# Regrown thickness during a linear temperature ramp: what changes it, and by how much?

## Setting and question

A (100) silicon wafer carries an amorphous silicon layer. In solid-phase epitaxial regrowth the boundary between crystal and amorphous layer moves toward the surface, and the crystal grows at its expense. The wafer is heated from 300 K to a peak temperature $T$ of 1100 K at the constant rate $R$ of 250 K/s. The regrown thickness $d$ is read at the moment the peak is reached.

The model has these premises:

- The boundary is flat, and the layer has one temperature at each moment.
- The growth velocity depends on the momentary temperature alone, $v(T)=v_0\,e^{-E/kT}$, with constant $v_0$ and $E$. Here $k$ is the Boltzmann constant and $T$ is absolute.
- Amorphous material remains until the peak is reached.

The parameters are assumed: $v_0$ = 4 × 10⁶ m/s, $E$ = 2.7 eV, and an initial amorphous thickness of 600 nm. All thicknesses below are therefore those of the model.

**Question.** How does $d$ respond to each of these changes, made one at a time?

- **A.** The heating rate is doubled.
- **B.** The peak temperature is raised by 20 K.
- **C.** The activation energy is raised by 0.05 eV at fixed $v_0$.
- **D.** The activation energy is raised by the same amount, but the velocity at the peak, $v(T)$, is held fixed.
- **E.** The ramp starts at 900 K, with the full amorphous layer still present.

## The result to use

Since $dt=dT'/R$, a cold start gives

$$d=\frac{v_0}{R}\int_0^T e^{-E/kT'}\,dT'.$$

To evaluate the integral, differentiate a trial function:

$$\frac{d}{dT}\left[\frac{kT^2}{E}\left(1-\frac{2kT}{E}\right)e^{-E/kT}\right]=\left[1-6\left(\frac{kT}{E}\right)^2\right]e^{-E/kT}.$$

The trial function vanishes as $T\to0$. Integrating both sides shows that it falls short of the wanted integral by a positive amount. Because $T'\le T$, this shortfall is at most the fraction $6(kT/E)^2$ of the integral. Hence

$$d=\frac{v(T)\,kT^2}{RE}\left[1-\frac{2kT}{E}+O\!\left(\left(\frac{kT}{E}\right)^2\right)\right].$$

The calculations below keep the first two terms in the bracket. At the peak, $6(kT/E)^2$ is 0.74 %, which bounds the relative error of $d$.

The actual start at 300 K omits the growth between zero temperature and 300 K. That growth is less than $v(T_s)T_s/R$, where $T_s$ is the start temperature, because $v$ rises with temperature. The bound is 2.1 × 10⁻³⁰ nm.

It helps to write the result as

$$d=\frac{v(T)\,w}{R},\qquad w\approx\frac{kT^2}{E}\left(1-\frac{2kT}{E}\right).$$

The ramp regrows as much as a hold at the peak temperature for the time $w/R$. In the base case $v(T)$ = 1700 nm/s, $w$ = 35.9 K and $w/R$ = 0.144 s, so $d$ = 245 nm. Numerical integration from 300 K gives 247 nm.

## Prediction by reasoning

**A. Faster heating: thinner.** Each temperature interval is crossed in half the time, while the velocity at each temperature is unchanged. The thickness is halved.

**B. Higher peak: thicker.** The ramp up to the old peak is unchanged. The added stretch lasts 0.0800 s, and its velocity lies between the values at the old and the new peak. The gain must therefore lie between 136 nm and 227 nm.

**C. Higher activation energy at fixed $v_0$: thinner.** With $\delta E$ the increase, the velocity at each temperature $T'$ is multiplied by $e^{-\delta E/kT'}$. This factor is largest at the peak, where it equals 0.590. The new thickness must be below this fraction of the old one.

**D. Higher activation energy at fixed peak velocity: slightly thinner.** The velocity is now multiplied by

$$\exp\!\left[-\frac{\delta E}{k}\left(\frac1{T'}-\frac1T\right)\right].$$

This equals one at the peak and is smaller below it, so $d$ falls. The large exponential effect of change C is absent. The leading factor $1/E$ predicts a loss of 1.82 %.

**E. Warmer start: slightly thinner.** The omitted part of the ramp lasts 2.40 s, and its velocity nowhere exceeds the value at 900 K. The loss is therefore less than 7.29 nm.

## Prediction by calculation

For **A**, $R$ occurs only as the factor $1/R$, which gives the ratio $1/2$.

For **B**, let $T_2$ be the new peak. The ratio of new to old thickness is

$$\frac{d(T_2)}{d(T)}=\exp\!\left[\frac Ek\left(\frac1T-\frac1{T_2}\right)\right]\left(\frac{T_2}{T}\right)^2\frac{1-2kT_2/E}{1-2kT/E}.$$

For **C**, let $E_2=E+\delta E$. Then

$$\frac{d(E_2)}{d(E)}=e^{-\delta E/kT}\,\frac{E}{E_2}\,\frac{1-2kT/E_2}{1-2kT/E}.$$

For **D**, the fixed $v(T)$ removes the exponential from this ratio, and the other two factors remain.

For **E**, subtract the thickness that a cold-start ramp would have regrown up to the new start temperature $T_w$:

$$d_{\mathrm E}=d(T)-d(T_w).$$

| Change | New $d$ (nm) | Change of $d$ (nm) | Change of $d$ (%) |
|---|---:|---:|---:|
| A. Rate doubled | 122 | −122 | −50 |
| B. Peak raised | 422 | 177 | 72.2 |
| C. $E$ raised, $v_0$ fixed | 142 | −103 | −42.0 |
| D. $E$ raised, $v(T)$ fixed | 241 | −4.12 | −1.68 |
| E. Warmer start | 245 | −0.296 | −0.121 |

All five signs agree with the reasoning, and the gain in B and the losses in C and E respect their bounds. The greatest thickness, that of B, is below the assumed 600 nm, so amorphous material remains in every case.

C and D differ in what is held fixed. In C the higher barrier slows growth at the peak itself. In D it only makes the velocity fall more steeply below the peak, which narrows $w$.

## Can a higher peak make up for faster heating?

Yes. Differentiating the integral for $d$ with respect to its upper limit gives

$$\frac{d\ln d}{dT}=\frac{v(T)}{Rd}=\frac1w.$$

At the doubled rate, the peak must rise until the thickness doubles again. Treating $w$ as constant gives the estimate $\Delta T\approx w\ln2$ = 24.9 K. Solving the ratio in B for the value 2 gives 25.6 K, hence a peak temperature of 1126 K. With this peak and twice the original rate, the model again regrows 245 nm.

The plot below shows the two-term result for $d$ against the peak temperature at the original rate of 250 K/s and at twice that rate, with $v_0$ = 4 × 10⁶ m/s and $E$ = 2.7 eV held fixed. At each peak temperature the faster ramp regrows half as much. Its curve climbs back to the base-case thickness at the marked peak of 1126 K.

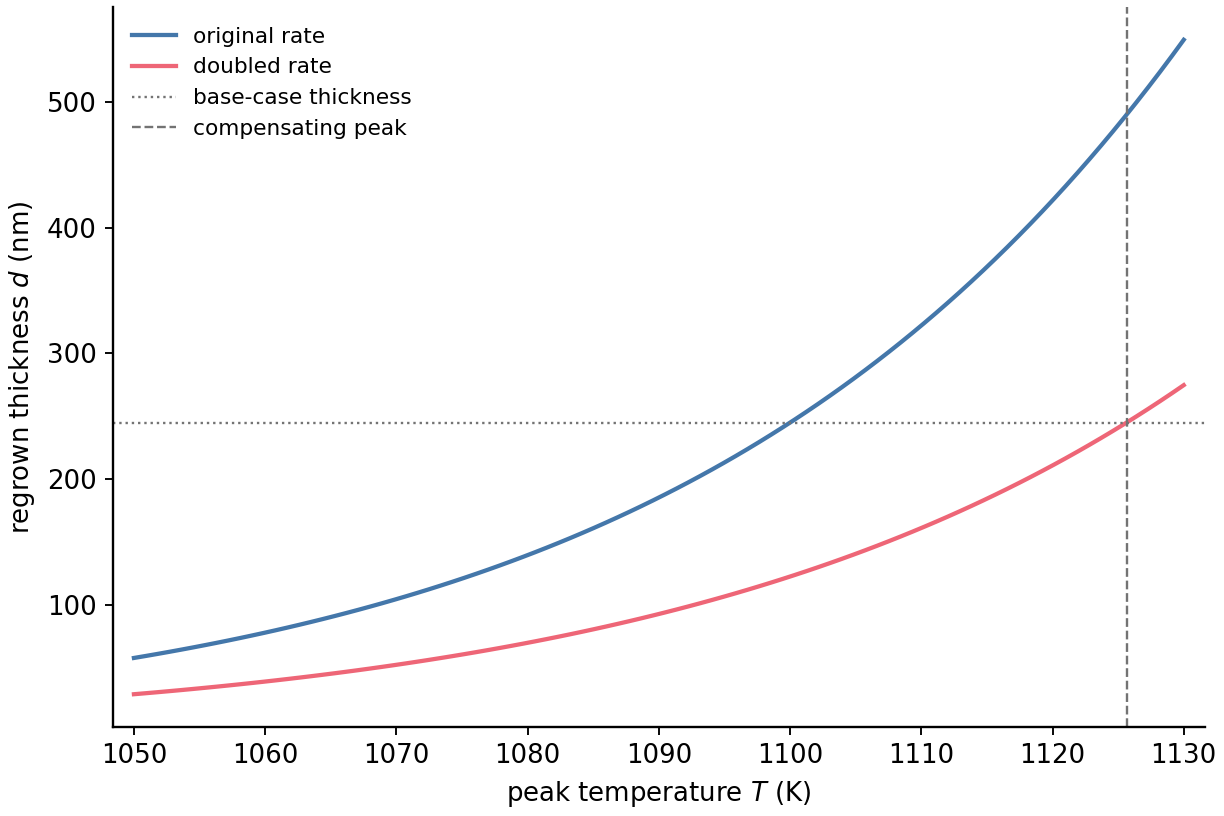

